\section*{From showerhead ripple to film ripple}

Trimethylgallium leaves a showerhead faceplate, diffuses across a gas gap and reacts on a wafer to form GaN. The faceplate concentration carries a lateral ripple. How much of it reaches the film? Two derivations follow. At each \textbf{Predict} prompt, write your answer before reading on.

\subsection*{The model and the result}

Let $x$ run along the wafer and $z$ upward, with the wafer at $z=0$ and the faceplate at $z=H$. The precursor concentration $c(x,z)$ is steady, and the precursor moves by diffusion alone with a constant coefficient $D$. No reaction takes place in the gas. The faceplate concentration is imposed, and the wafer consumes precursor at a first-order rate with constant $k>0$:
\begin{equation}
\nabla^2 c=0,\qquad c(x,H)=c_0+c_1\cos qx,\qquad D\,\partial_z c\big|_{z=0}=k\,c(x,0).
\label{eq:problem}
\end{equation}
Here $q>0$ and $0<c_1\le c_0$. The wafer condition equates the downward diffusive flux to the consumption. The fields considered have the lateral period $\Lambda=2\pi/q$ of the faceplate pattern. The local growth rate is proportional to $k\,c(x,0)$, with the same factor everywhere on the wafer.

Two dimensionless groups are enough:
\begin{equation}
s=qH,\qquad \mathrm{Da}=\frac{kH}{D}.
\end{equation}
Define the transfer function $T$ as the relative ripple amplitude of the growth rate divided by $c_1/c_0$. The claim is
\begin{equation}
T(s,\mathrm{Da})=\frac{1+\mathrm{Da}}{\cosh s+\mathrm{Da}\,\dfrac{\sinh s}{s}} .
\label{eq:T}
\end{equation}

\subsection*{Route 1: find the vertical profile}

\textbf{Predict.} The problem is linear, and the faceplate supplies a constant and one cosine. What form of solution would you try?

Try one vertical profile for each part:
\begin{equation}
c(x,z)=C(z)+A(z)\cos qx .
\end{equation}
Laplace's equation requires $C''=0$ and $A''=q^2A$. The boundary conditions separate in the same way: $C(H)=c_0$ and $A(H)=c_1$ at the faceplate, $DC'(0)=kC(0)$ and $DA'(0)=kA(0)$ at the wafer.

The uniform part is a straight line. The wafer condition fixes its slope in terms of its wafer value:
\begin{equation}
C(z)=C(0)\left(1+\frac{kz}{D}\right),\qquad C(0)=\frac{c_0}{1+\mathrm{Da}} .
\label{eq:C}
\end{equation}

\textbf{Predict.} Which combination of $\cosh qz$ and $\sinh qz$ has value $A(0)$ and slope $kA(0)/D$ at the wafer?

The hyperbolic cosine carries the value and the hyperbolic sine carries the slope:
\begin{equation}
A(z)=A(0)\left[\cosh qz+\frac{k}{Dq}\sinh qz\right].
\end{equation}
Set $z=H$, use $k/(Dq)=\mathrm{Da}/s$, and impose $A(H)=c_1$:
\begin{equation}
A(0)=\frac{c_1}{\cosh s+\mathrm{Da}\,\sinh s/s}.
\label{eq:A}
\end{equation}
The growth rate is proportional to $C(0)+A(0)\cos qx$, so its relative ripple is $A(0)/C(0)$. Dividing \eqref{eq:A} by \eqref{eq:C} gives $(c_1/c_0)\,T$ with $T$ from \eqref{eq:T}.

Could another field satisfy the same conditions? Let $v$ be the difference of two solutions with period $\Lambda$. It is harmonic, vanishes at the faceplate and obeys $D\,\partial_z v=kv$ at the wafer. Multiply $\nabla^2v=0$ by $v$ and integrate by parts over one period:
\begin{equation}
\int_0^\Lambda\!\!\int_0^H|\nabla v|^2\,dz\,dx=-\frac{k}{D}\int_0^\Lambda v(x,0)^2\,dx .
\end{equation}
The left side cannot be negative and the right side cannot be positive. Both are zero, so $v$ is constant, and its faceplate value makes it zero. The trial form is the solution.

\subsection*{Route 2: project, and never solve for the profile}

This route starts again from \eqref{eq:problem}. It treats the wafer value as an unknown number and finds it from a balance of weighted integrals.

Subtract the faceplate pattern at every height by writing $c=c_0+c_1\cos qx+w$. Then
\begin{equation}
\nabla^2w=q^2c_1\cos qx,\qquad w(x,H)=0 .
\end{equation}
Let $a$ be the amplitude of $\cos qx$ in the wafer concentration, and let $W(z)$ be the same amplitude in $w$:
\begin{equation}
W(z)=\frac{2}{\Lambda}\int_0^\Lambda w(x,z)\cos qx\,dx,\qquad W(0)=a-c_1 .
\end{equation}

\textbf{Predict.} We want weights in $z$ that remove unknown boundary terms. The value of $w$ is known at the faceplate, and its slope is tied to $a$ at the wafer. Which cosines vanish at $z=H$ and have zero slope at $z=0$?

They are $\cos\beta_nz$ with
\begin{equation}
\beta_n=\frac{\lambda_n}{H},\qquad \lambda_n=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots
\end{equation}
Define the moments $M_n=\int_0^HW\cos\beta_nz\,dz$. Multiply the equation for $w$ by $(2/\Lambda)\cos qx\cos\beta_nz$, integrate over one period and the gap, and apply Green's second identity. The surviving boundary term is the wafer slope
\begin{equation}
W'(0)=\frac{k}{D}\,a .
\end{equation}
Since $\int_0^H\cos\beta_nz\,dz=(-1)^n/\beta_n$, the balance is
\begin{equation}
-(q^2+\beta_n^2)M_n-W'(0)=q^2c_1\frac{(-1)^n}{\beta_n}.
\label{eq:moment}
\end{equation}

\textbf{Predict.} How do the moments return the wafer value?

Extend $W$ evenly about $z=0$ and oddly about $z=H$. The extension is continuous and piecewise smooth, so its cosine series converges to it at every point. Each weight has squared norm $H/2$, hence $W(0)=(2/H)\sum_nM_n$. Inserting $M_n$ from \eqref{eq:moment} gives
\begin{equation}
a-c_1=-\mathrm{Da}\,a\sum_{n=0}^{\infty}\frac{2}{\lambda_n^2+s^2}
-c_1\sum_{n=0}^{\infty}\frac{2(-1)^ns^2}{\lambda_n(\lambda_n^2+s^2)} .
\label{eq:sums}
\end{equation}

Both sums follow from the Mittag-Leffler expansion. For a function $f$ that is regular at zero, has simple poles $p$ with residues $r_p$, and stays bounded on a sequence of growing squares around the origin, it reads
\begin{equation}
f(s)=f(0)+\sum_p r_p\left(\frac{1}{s-p}+\frac1p\right),
\end{equation}
with the poles taken in the order in which the squares enclose them. Squares with corners $\pm N\pi\pm iN\pi$ serve for both $\tanh s$ and $1/\cosh s$. On their horizontal sides $|\cosh s|=\cosh(\mathrm{Re}\,s)\ge1$ and $|\tanh s|\le1$. On their vertical sides $|\cosh s|\ge\sinh N\pi$ and $|\tanh s|\le\coth N\pi$.

The poles are $\pm i\lambda_n$. The residues of $\tanh s$ are 1, and those of $1/\cosh s$ are $\mp i(-1)^n$. Pairing the poles gives
\begin{equation}
\tanh s=\sum_{n=0}^{\infty}\frac{2s}{\lambda_n^2+s^2},\qquad
\frac{1}{\cosh s}=1-\sum_{n=0}^{\infty}\frac{2(-1)^ns^2}{\lambda_n(\lambda_n^2+s^2)} .
\end{equation}
Equation \eqref{eq:sums} therefore becomes
\begin{equation}
a\left(1+\mathrm{Da}\,\frac{\tanh s}{s}\right)=\frac{c_1}{\cosh s}.
\label{eq:a}
\end{equation}

\textbf{Predict.} What changes for the lateral mean $m$ of the wafer concentration?

Replace $(2/\Lambda)\cos qx$ by the weight $1/\Lambda$. The source on the right of \eqref{eq:moment} disappears, $q^2$ drops out on the left, and the slope becomes $km/D$. The remaining sum is $\sum_n2/\lambda_n^2$, the limit of $\tanh s/s$ at $s\to0$, which is 1. Thus $m-c_0=-\mathrm{Da}\,m$, or
\begin{equation}
m=\frac{c_0}{1+\mathrm{Da}} .
\end{equation}
For a higher cosine, or for any sine, the source is again zero. Its wafer amplitude times a positive factor then equals zero, so it is absent. The wafer concentration is $m+a\cos qx$. Multiplying \eqref{eq:a} by $\cosh s$ and forming $a/m$ gives $(c_1/c_0)\,T$ with $T$ from \eqref{eq:T}.

\subsection*{What each route assumes}

Both routes use the premises of \eqref{eq:problem}: steady diffusion with constant $D$, no gas flow, no gas-phase reaction, an imposed faceplate concentration, a first-order wafer reaction with uniform $k$, and lateral periodicity.

\begin{itemize}
\item \textbf{Route 1} assumes a separated form. Substitution shows that this form is a solution, and the integral argument, which uses $k>0$, shows that it is the periodic one. Existence need not be assumed.
\item \textbf{Route 2} assumes that a periodic solution exists and is smooth enough for Green's identity and the cosine series. It assumes no separated form; the absence of other harmonics is derived. It also uses the Mittag-Leffler theorem. The moment balance \eqref{eq:moment}, with $W'(0)$ left as it stands, holds for any wafer rate law. First-order kinetics enters when $W'(0)$ is replaced by $ka/D$.
\end{itemize}

\subsection*{Use the result}

\textbf{Predict.} At fixed $s$, does a faster wafer reaction weaken or strengthen the relative ripple?

Differentiate \eqref{eq:T}:
\begin{equation}
\frac{\partial T}{\partial\mathrm{Da}}=\frac{\cosh s-\sinh s/s}{\left(\cosh s+\mathrm{Da}\,\sinh s/s\right)^2}>0,
\end{equation}
because $\tanh s<s$ for $s>0$. The relative ripple grows with $\mathrm{Da}$. It rises from $1/\cosh s$ for a slow reaction towards $s/\sinh s$ for a fast one. The wafer amplitude $A(0)$ falls with $\mathrm{Da}$, but the mean falls by a larger factor.

Now reverse the task: infer the faceplate ripple from a growth-rate map. An error $\delta$ in the measured relative ripple becomes an error $\delta/T$ in the inferred $c_1/c_0$. Since $\sinh s/s>0$ and $\cosh s>e^s/2$,
\begin{equation}
\frac1T>\frac{e^{qH}}{2(1+\mathrm{Da})} .
\end{equation}
At fixed $H$ and $\mathrm{Da}$, the error amplification grows at least exponentially with $q$. This is why a fine injector pattern is hard to recover.

Take a model reactor with a gap of 10 mm, an assumed diffusion coefficient of 20 cm$^2$/s and an assumed surface rate constant of 100 cm/s. Then $\mathrm{Da}=$ 5. Let the faceplate ripple $c_1/c_0$ be 20\% and the map error $\delta$ be 0.1\%. For a pattern of pitch $P$, the fundamental has $q=2\pi/P$.

\begin{center}
\begin{tabular}{ccccc}
$P$ (mm) & $qH$ & $T$ & growth ripple (\%) & error in $c_1/c_0$ (\%)\\
\hline
40 & 1.57 & 0.610 & 12.2 & 0.164\\
20 & 3.14 & 0.200 & 4.00 & 0.500\\
10 & 6.28 & 0.0125 & 0.250 & 8.01\\
5 & 12.6 & 2.99 × 10⁻⁵ & 5.99 × 10⁻⁴ & 3340
\end{tabular}
\end{center}

\textbf{Predict.} At which listed pitch does the map no longer determine the faceplate ripple?

Compare the last column with the imposed 20\%. At a pitch of 10 mm the error is still smaller than the ripple. At 5 mm it is larger, so in this model the map cannot distinguish the imposed ripple from a uniform faceplate.

At what pitch between these two does the error overtake the ripple? The plot shows the error $\delta/T$ in the inferred $c_1/c_0$ against the pitch $P$, with the gap held at 10 mm, $\mathrm{Da}$ at 5 and the map error $\delta$ at 0.1\%. The curve climbs steeply as the pitch shrinks and crosses the imposed ripple of 20\% at a pitch of about 8.7 mm.

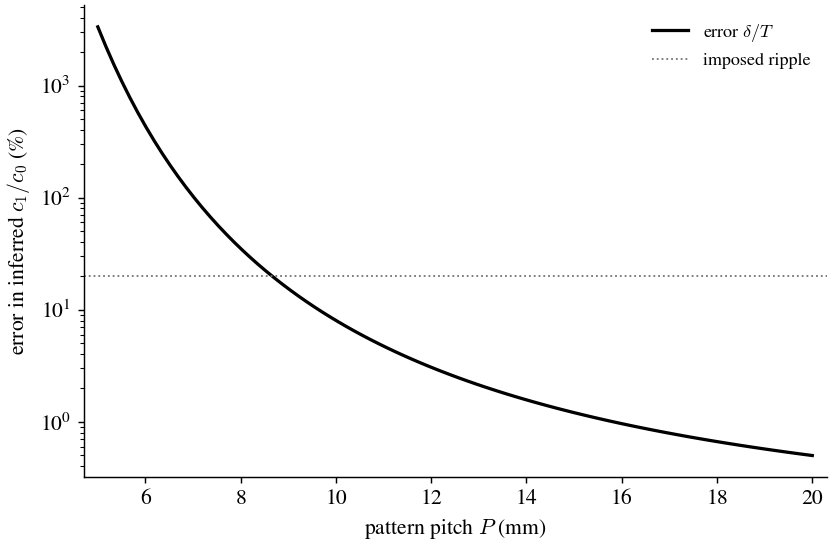

